Spectral representation of the bound-electron propagator in the Furry picture

1. Premises and conventions

I set ħ = c = 1 and take the metric (+, −, −, −) and the standard representation of the Dirac matrices γ⁰ and γ = (γ¹, γ², γ³). The adjoint spinor is ψ̄ = ψ†γ⁰, m is the electron mass and α is the fine-structure constant. The letters x and y denote points in space, r = |x|, and p = −i∇.

(a) The nucleus is a fixed point charge with 0 < Zα < √3/2. Its field is kept in the one-particle Hamiltonian

H = γ⁰(γ·p + m) + V,   V = −Zα/r.   (1)

I use the known spectral properties of this Dirac–Coulomb operator. In the stated range of Zα it is essentially self-adjoint. Its continuous spectrum is absolutely continuous and fills the half-lines E ≤ −m and E ≥ m. Its eigenvalues follow Sommerfeld's formula

ε = m[1 + (Zα/n*)²]^(−1/2),   n* = n_r + √(κ² − (Zα)²).   (2)

Here κ = ±1, ±2, …, with n_r = 0, 1, 2, … for κ < 0 and n_r = 1, 2, … for κ > 0. Each pair (n_r, κ) carries 2|κ| states. The energy grows with n*, so the lowest eigenvalue is ε_1s = m√(1 − (Zα)²) > 0, and the eigenvalues accumulate at m from below. Every point of the spectrum therefore has a definite sign and obeys |ε| ≥ ε_1s.

(b) By the spectral theorem the solutions of Hψₙ = εₙψₙ can be chosen orthonormal and complete:

Σₙ ψₙ(x)ψₙ†(y) = δ³(x − y).   (3)

The sum includes integrals over both continua, and a unit matrix is understood on the right. I write Σ₊ for the part with εₙ > 0, which holds the bound states and the upper continuum, and Σ₋ for the lower continuum. Kernels in x and y are read as operators between square-integrable spinors.

(c) The Furry field evolves with H, the coupling to the quantised radiation field being left to perturbation theory:

ψ(t, x) = Σ₊ bₙ ψₙ(x) exp(−iεₙt) + Σ₋ dₙ† ψₙ(x) exp(−iεₙt).   (4)

The electron operators bₙ and the positron operators dₙ have the anticommutators

[bₙ, bₗ†]₊ = [dₙ, dₗ†]₊ = δₙₗ,   (5)

and all others vanish. In the continua δₙₗ is a delta function. The normalised vacuum satisfies bₙ|0⟩ = dₙ|0⟩ = 0. It is the bare nucleus, with every bound level empty.

(d) With τ = t − t′, spinor indices A and B, and the step function θ, I define the propagator through the time-ordered product:

iS_AB(τ; x, y) = θ(τ)⟨0|ψ_A(t, x)ψ̄_B(t′, y)|0⟩ − θ(−τ)⟨0|ψ̄_B(t′, y)ψ_A(t, x)|0⟩.   (6)

Its energy representation is

S(ω; x, y) = ∫ dτ exp(iωτ) S(τ; x, y),   (7)

with the integral over the whole time axis.

2. The propagator in time

The adjoint of (4) is

ψ̄(t′, y) = Σ₊ bₙ† ψ̄ₙ(y) exp(iεₙt′) + Σ₋ dₙ ψ̄ₙ(y) exp(iεₙt′).

The product ψψ̄ contains the operator pairs bb†, bd, d†b† and d†d. The last three have zero vacuum expectation value, because d annihilates |0⟩ and d† annihilates ⟨0|. For the first, (5) gives ⟨0|bₙbₗ†|0⟩ = δₙₗ. In the reversed product ψ̄ψ the same argument removes b†b, b†d† and db and leaves ⟨0|dₗdₙ†|0⟩ = δₙₗ. Hence

⟨0|ψ_A(t, x)ψ̄_B(t′, y)|0⟩ = Σ₊ [ψₙ(x)ψ̄ₙ(y)]_AB exp(−iεₙτ),
⟨0|ψ̄_B(t′, y)ψ_A(t, x)|0⟩ = Σ₋ [ψₙ(x)ψ̄ₙ(y)]_AB exp(−iεₙτ).   (8)

Both depend on the times through τ, as the notation in (6) anticipated. Inserting them and dividing by i, I get

S(τ; x, y) = −iθ(τ) Σ₊ ψₙ(x)ψ̄ₙ(y) exp(−iεₙτ) + iθ(−τ) Σ₋ ψₙ(x)ψ̄ₙ(y) exp(−iεₙτ).   (9)

Positive energies thus enter for τ > 0 and negative energies for τ < 0.

I check the relative sign by applying i∂/∂τ − H, with H acting on x. This operator annihilates each ψₙ(x)exp(−iεₙτ), which leaves the derivatives of the step functions. The first gives i(−i)δ(τ) = δ(τ), and the second gives i·i·(−δ(τ)) = δ(τ). The two sums join into the complete sum (3):

(i∂/∂τ − H) S(τ; x, y) = δ(τ) δ³(x − y) γ⁰.   (10)

The fermionic minus sign in (6) is what makes them add.

3. The transform to energy

The terms of (9) do not decay at large |τ|, so (7) is the Fourier transform of a distribution. To compute it I multiply each term by exp(−η|εₙτ|), with η > 0. In both sums of (9) the product εₙτ is positive where the step function is nonzero. The damping is therefore one and the same replacement in both:

exp(−iεₙτ) → exp(−iεₙ(1 − iη)τ).

Between two square-integrable spinors the sums over n converge absolutely, by the Cauchy–Schwarz inequality and (3). The damping factors are at most 1 and tend to 1 as η → 0. By dominated convergence the damped function tends to (9) as a tempered distribution, and its transform then tends to the transform of (9). At finite η every damping factor is at most exp(−ηε_1s|τ|), so I may integrate term by term.

For εₙ > 0 the integrand vanishes at τ → +∞, and

−i ∫ from 0 to ∞ of dτ exp(i[ω − εₙ(1 − iη)]τ) = 1/[ω − εₙ(1 − iη)].

For εₙ < 0 it vanishes at τ → −∞, and

+i ∫ from −∞ to 0 of dτ exp(i[ω − εₙ(1 − iη)]τ) = 1/[ω − εₙ(1 − iη)].

The two results have the same form. Writing i0 for the limit η → 0 from above, I obtain the spectral representation

S(ω; x, y) = Σₙ ψₙ(x)ψ̄ₙ(y)/[ω − εₙ(1 − i0)].   (11)

4. Identification with the resolvent

For complex z outside the spectrum, the spectral theorem gives the kernel of G(z) = (z − H)⁻¹ as

G(z; x, y) = Σₙ ψₙ(x)ψₙ†(y)/(z − εₙ).   (12)

At finite η I factor the denominator of (11):

ω − εₙ(1 − iη) = (1 − iη)(z − εₙ),   z = ω/(1 − iη) = ω(1 + iη)/(1 + η²).

This z is the same for all n. It is non-real for real ω ≠ 0, and for ω = 0 it lies in the gap of the spectrum. Since ψ̄ₙ = ψₙ†γ⁰, the damped sum equals G(z)γ⁰/(1 − iη). In the limit,

S(ω) = [ω(1 + i0) − H]⁻¹ γ⁰.   (13)

The propagator is thus (ω − H)⁻¹γ⁰, with the real axis approached from above for ω > 0 and from below for ω < 0. The matrix γ⁰ stands on the right. Multiplying from the left by γ⁰(ω − H) and using (γ⁰)² = 1 gives

[γ⁰(ω − V) − γ·p − m] S(ω; x, y) = δ³(x − y).   (14)

As a check I put V = 0. Then H² = p² + m², so (z − H)⁻¹ = (z + H)/(z² − p² − m²). With γ⁰γγ⁰ = −γ, equation (13) becomes

S = (γ⁰ω − γ·p + m)/(ω² − p² − m² + i0),

which is the free Feynman propagator.

5. Poles and cuts

The resolvent is analytic off the spectrum. For a square-integrable spinor φ, equation (12) and premise (a) give

⟨φ|G(z)|φ⟩ = Σ_bound |⟨ψₙ|φ⟩|²/(z − εₙ) + ∫ dE D(E)/(z − E).   (15)

The integral runs over |E| ≥ m, and D(E) ≥ 0 is the weight of φ per unit energy in the continua.

Each bound level is isolated and gives a simple pole. The residue of S there is the sum of ψₙ(x)ψ̄ₙ(y) over the states of that level.

For the integral I use the Sokhotski–Plemelj formula 1/(s ± i0) = PV(1/s) ∓ iπδ(s), where PV denotes the principal value. For |E| > m it gives

⟨φ|G(E + i0) − G(E − i0)|φ⟩ = −2πi D(E).

The spectrum fills both half-lines, so on any interval of them some φ has nonzero weight. G therefore has two cuts, one from +m to +∞ and one from −m to −∞. In ordinary units they start at ±mc². The point +m is also the limit of the bound-state poles.

In (11) each singularity sits at ω = εₙ − iηεₙ. The bound-state poles and the cut starting at +m lie below the real ω axis, and the cut starting at −m lies above it. An integral over real ω passes below the left cut, crosses between −m and ε_1s, and passes above all the poles and the right cut.

6. Wick rotation in the self-energy

(e) As a further premise I take the Feynman-gauge rule for the unrenormalised one-loop self-energy of a bound state a:

δEₐ = 4πiα ∫ dq/(2π) ∫ d³k/(2π)³ ∫ d³x d³y ψ̄ₐ(x) γ^μ exp(ik·x) S(εₐ − q; x, y) γ_μ exp(−ik·y) ψₐ(y)/(k² − q² − i0).   (16)

The photon has energy q and a momentum of magnitude k and direction k̂, and k·x stands for k k̂·x. I regulate the integral by k < K, with K > εₐ − ε_1s.

I insert (11) and define the transition charge and current

Qₙ = ∫ d³x ψₙ† exp(−ik·x) ψₐ,   Jₙ = ∫ d³x ψₙ† γ⁰γ exp(−ik·x) ψₐ.

Because γ⁰γ is Hermitian, the vertex at x gives the complex conjugates of these. The contraction over μ is then |Qₙ|² − |Jₙ|², and I call its average over k̂ the real function Wₙ(k). The measure supplies 4πα·4π/(2π)³ = 2α/π, so

δEₐ = (2α/π) Σₙ ∫ from 0 to K of dk k² Wₙ(k) Lₙ(k),   (17)

Lₙ(k) = (i/2π) ∫ dq 1/[(k² − q² − i0)(Δₙ − q + i0 sgn εₙ)],   (18)

with Δₙ = εₐ − εₙ.

The argument of S is εₐ − q, so the sides found in section 5 are exchanged in the q plane. The singularities of the integrand in (18) lie as follows.

• The photon poles, q = k − i0 and q = −k + i0, are in the fourth and second quadrants.
• For εₙ < 0 the pole q = Δₙ − i0 has Δₙ > 0 and is in the fourth quadrant.
• For εₙ > εₐ the pole q = Δₙ + i0 has Δₙ < 0 and is in the second quadrant.
• For 0 < εₙ < εₐ the pole q = Δₙ + i0 has Δₙ > 0 and is in the first quadrant.
• For εₙ = εₐ the pole is at q = +i0.

I turn the path counterclockwise onto the imaginary axis, q = iv with v running from −∞ to ∞. It sweeps the first and third quadrants. The arcs at infinity give nothing, since the integrand falls as |q|⁻³. The third quadrant is empty. By the residue theorem the real-axis integral equals the imaginary-axis integral plus 2πi times the residue in the first quadrant.

On the imaginary axis dq = i dv and 1/(Δₙ − iv) = (Δₙ + iv)/(Δₙ² + v²). The part odd in v drops out, and partial fractions in v² give the rest:

Mₙ(k) = −(1/π) ∫ from 0 to ∞ of dv Δₙ/[(k² + v²)(Δₙ² + v²)] = −sgn Δₙ/[2k(k + |Δₙ|)].   (19)

The residue at q = Δₙ + i0 is −1/(k² − Δₙ² − i0). It is multiplied by (i/2π)·2πi = −1. A pole with Δₙ = 0 lies on the rotated path and contributes half its residue. The accompanying principal value vanishes because its integrand is odd, which agrees with (19) if sgn 0 = 0. Altogether

Lₙ(k) = Mₙ(k) + cₙ/(k² − Δₙ² − i0),   (20)

where cₙ = 1 for 0 < εₙ < εₐ, cₙ = 1/2 for εₙ = εₐ, and cₙ = 0 otherwise.

I check (20) by evaluating (18) without rotation. For εₙ > 0 I close the path below, around q = k − i0. For εₙ < 0 I close it above, around q = −k + i0. This gives

Lₙ = 1/[2k(k − Δₙ − i0)] for εₙ > 0,   Lₙ = −1/[2k(k + Δₙ)] for εₙ < 0.   (21)

For εₙ > εₐ and for εₙ < 0 these equal (19). For Δₙ = 0 both routes give 1/(2k²). For a lower bound level they agree through the identity

−1/[2k(k + Δₙ)] + 1/(k² − Δₙ²) = 1/[2k(k − Δₙ)].

Completeness gives Σₙ|Qₙ|² = 1 and Σₙ|Jₙ|² = 3, so Σₙ|Wₙ| ≤ 4. Since k²|Mₙ| ≤ 1/2, the imaginary-axis part of (17) converges absolutely at finite K. The terms with cₙ ≠ 0 are finite in number. The Mₙ and the half residues are real, so the whole imaginary part of δEₐ comes from the poles of the lower bound levels.

7. The 2s state of Sn⁴⁹⁺

I take Z = 50, so that Zα = 0.3649, which satisfies premise (a). In the formulas I now set m = 1, and I write ν = √(1 − (Zα)²) = 0.9311.

In (2) the 1s level has n* = ν. The 2s and 2p₁/₂ levels share n* = 1 + ν. The next level, 2p₃/₂, has n* = √(4 − (Zα)²), which is larger because (1 + ν)² = 2 + 2ν − (Zα)². For a = 2s, therefore, 1s is the one level with cₙ = 1. With the labels 1 for 1s and 2 for 2s, and N = √(2(1 + ν)), equation (2) gives ε₁ = ν and ε₂ = N/2.

With mc² = 511.00 keV these energies are ε₁ = 475.77 keV and ε₂ = 502.11 keV. I write Δ = ε₂ − ε₁. The electron singularities in the q plane are:

• 1s: pole at q = Δ = 26.34 keV, above the axis, full residue.
• 2s and 2p₁/₂: pole at q = 0, above the axis, half residue.
• 2p₃/₂: pole at q = −0.309 keV, above the axis, not crossed; the higher bound levels lie to its left.
• Upper continuum: cut running left from q = −8.88 keV, above the axis, not crossed.
• Lower continuum: cut running right from q = 1013.1 keV, below the axis, not crossed.

The rotation thus picks up the term

P = (2α/π) ∫ from 0 to K of dk k² W(k)/(k² − Δ² − i0),   (22)

where W is Wₙ summed over the two 1s spin states.

To evaluate it I write an s state with upper components g(r)χ/√(4π) and lower components −i f(r)(σ·x̂)χ/√(4π). Here χ is a unit two-spinor, σ the vector of Pauli matrices and x̂ = x/r. The equation Hψ = εψ becomes

dg/dr = (ε + 1 − V)f,   df/dr + 2f/r = −(ε − 1 − V)g.   (23)

Put λ₁ = Zα, λ₂ = Zα/N and ξ = 2λ₂r/(N − 1). The solutions normalised to ∫ r²(g² + f²) dr = 1 are

g₁ = C₁ √(1 + ε₁) r^(ν−1) exp(−λ₁r),
f₁ = −C₁ √(1 − ε₁) r^(ν−1) exp(−λ₁r),
g₂ = C₂ √(1 + ε₂) (N − ξ) r^(ν−1) exp(−λ₂r),
f₂ = −C₂ √(1 − ε₂) (N + 2 − ξ) r^(ν−1) exp(−λ₂r).

With Euler's gamma function Γ, the constants are

C₁² = (2λ₁)^(2ν+1)/[2Γ(2ν + 1)],   C₂² = (2λ₂)^(2ν+1)(N − 1)/[4NΓ(2ν + 1)].

I need three radial products:

ρ = g₁g₂ + f₁f₂,   u = f₁g₂ − g₁f₂,   w = g₁f₂ + f₁g₂.

The identities σ(σ·x̂) = x̂ + i x̂×σ and (σ·x̂)σ = x̂ − i x̂×σ give

4π ψ₁†ψ₂ = ρ χ₁†χ₂,   4π ψ₁†γ⁰γψ₂ = χ₁†(i u x̂ + w x̂×σ)χ₂.

The average of exp(−ik·x) over x̂ is j₀(kr), and that of x̂ exp(−ik·x) is −i k̂ j₁(kr). The spherical Bessel functions are j₀(s) = (sin s)/s and j₁(s) = (sin s)/s² − (cos s)/s. I define

F_ρ(k) = ∫ r² ρ j₀(kr) dr,   F_u(k) = ∫ r² u j₁(kr) dr,   F_w(k) = ∫ r² w j₁(kr) dr.

Then Q = F_ρ χ₁†χ₂ and J = χ₁†(F_u k̂ − i F_w k̂×σ)χ₂. The two parts of J are orthogonal, and (k̂×σ)·(k̂×σ) = 2. Summing over χ₁ therefore gives

W = F_ρ² − F_u² − 2F_w².   (24)

Equations (23) imply d(r²u)/dr = Δ r²ρ, since V cancels between the two states. I multiply by j₀(kr) and integrate by parts. The boundary terms vanish and dj₀/ds = −j₁, so Δ F_ρ = k F_u. Thus k²W = (k² − Δ²)F_ρ² − 2k²F_w², and the factor k² − Δ² cancels the denominator of (22) in the first term.

With λ = λ₁ + λ₂, each F is a finite combination of the real and imaginary parts of

∫ from 0 to ∞ of dr r^(s−1) exp(−(λ − ik)r) = Γ(s)/(λ − ik)^s,

taken at s = 2ν − 1, 2ν and 2ν + 1, all positive under premise (a). These forms fall as k^(−s). The Bessel functions supply a factor 1/k² to the form with s = 2ν − 1, and a factor 1/k or 1/k² to the other two. Each F therefore falls at least as fast as k^(−2ν−1), so I can let K → ∞ in P. The Sokhotski–Plemelj formula, with δ(k² − Δ²) = δ(k − Δ)/(2Δ) for k > 0, then gives

Re P = (2α/π) ∫ dk F_ρ² − (4α/π) PV ∫ dk k²F_w²/(k² − Δ²),   (25)

Im P = −2αΔ F_w(Δ)².   (26)

Both integrals run from 0 to ∞. The principal value of ∫ dk/(k² − Δ²) over this range is zero. I can therefore subtract Δ²F_w(Δ)² from the numerator of the second integrand, which makes it regular at k = Δ.

Both integrands of (25) have their weight far above the pole at k = Δ = 26.34 keV, at photon momenta of the order of λ = 281 keV, the inverse range of the radial products. The figure shows them for Z = 50, with their prefactors and with the subtraction made in the second, each multiplied by k so that its area over ln k is its contribution to Re P. The term from F_ρ is positive and dominates, and the term from F_w gives a smaller negative area.

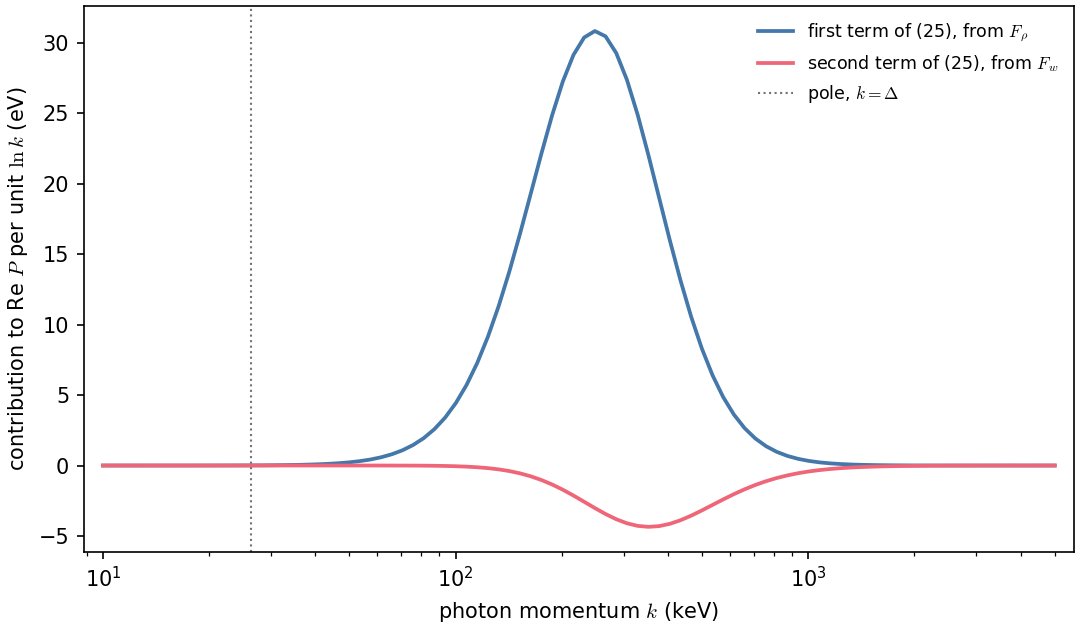

Restoring the unit mc², I find 34.3 eV for the first term of (25) and −4.80 eV for the second, sign included. At the pole F_w(Δ) = 4.92 × 10⁻⁴. The Feynman-gauge 1s pole term in the 2s self-energy of Sn⁴⁹⁺, with a fixed point nucleus, is then

Re P = 29.5 eV,   Im P = −0.0931 meV.

By section 6, Im P is the whole imaginary part of (16) for this state. The amplitude of the state goes as exp(−i(ε₂ + δE₂)t), so the 1s pole gives a one-photon 2s → 1s decay rate of −2 Im P/ħ = 2.83 × 10¹¹ s⁻¹.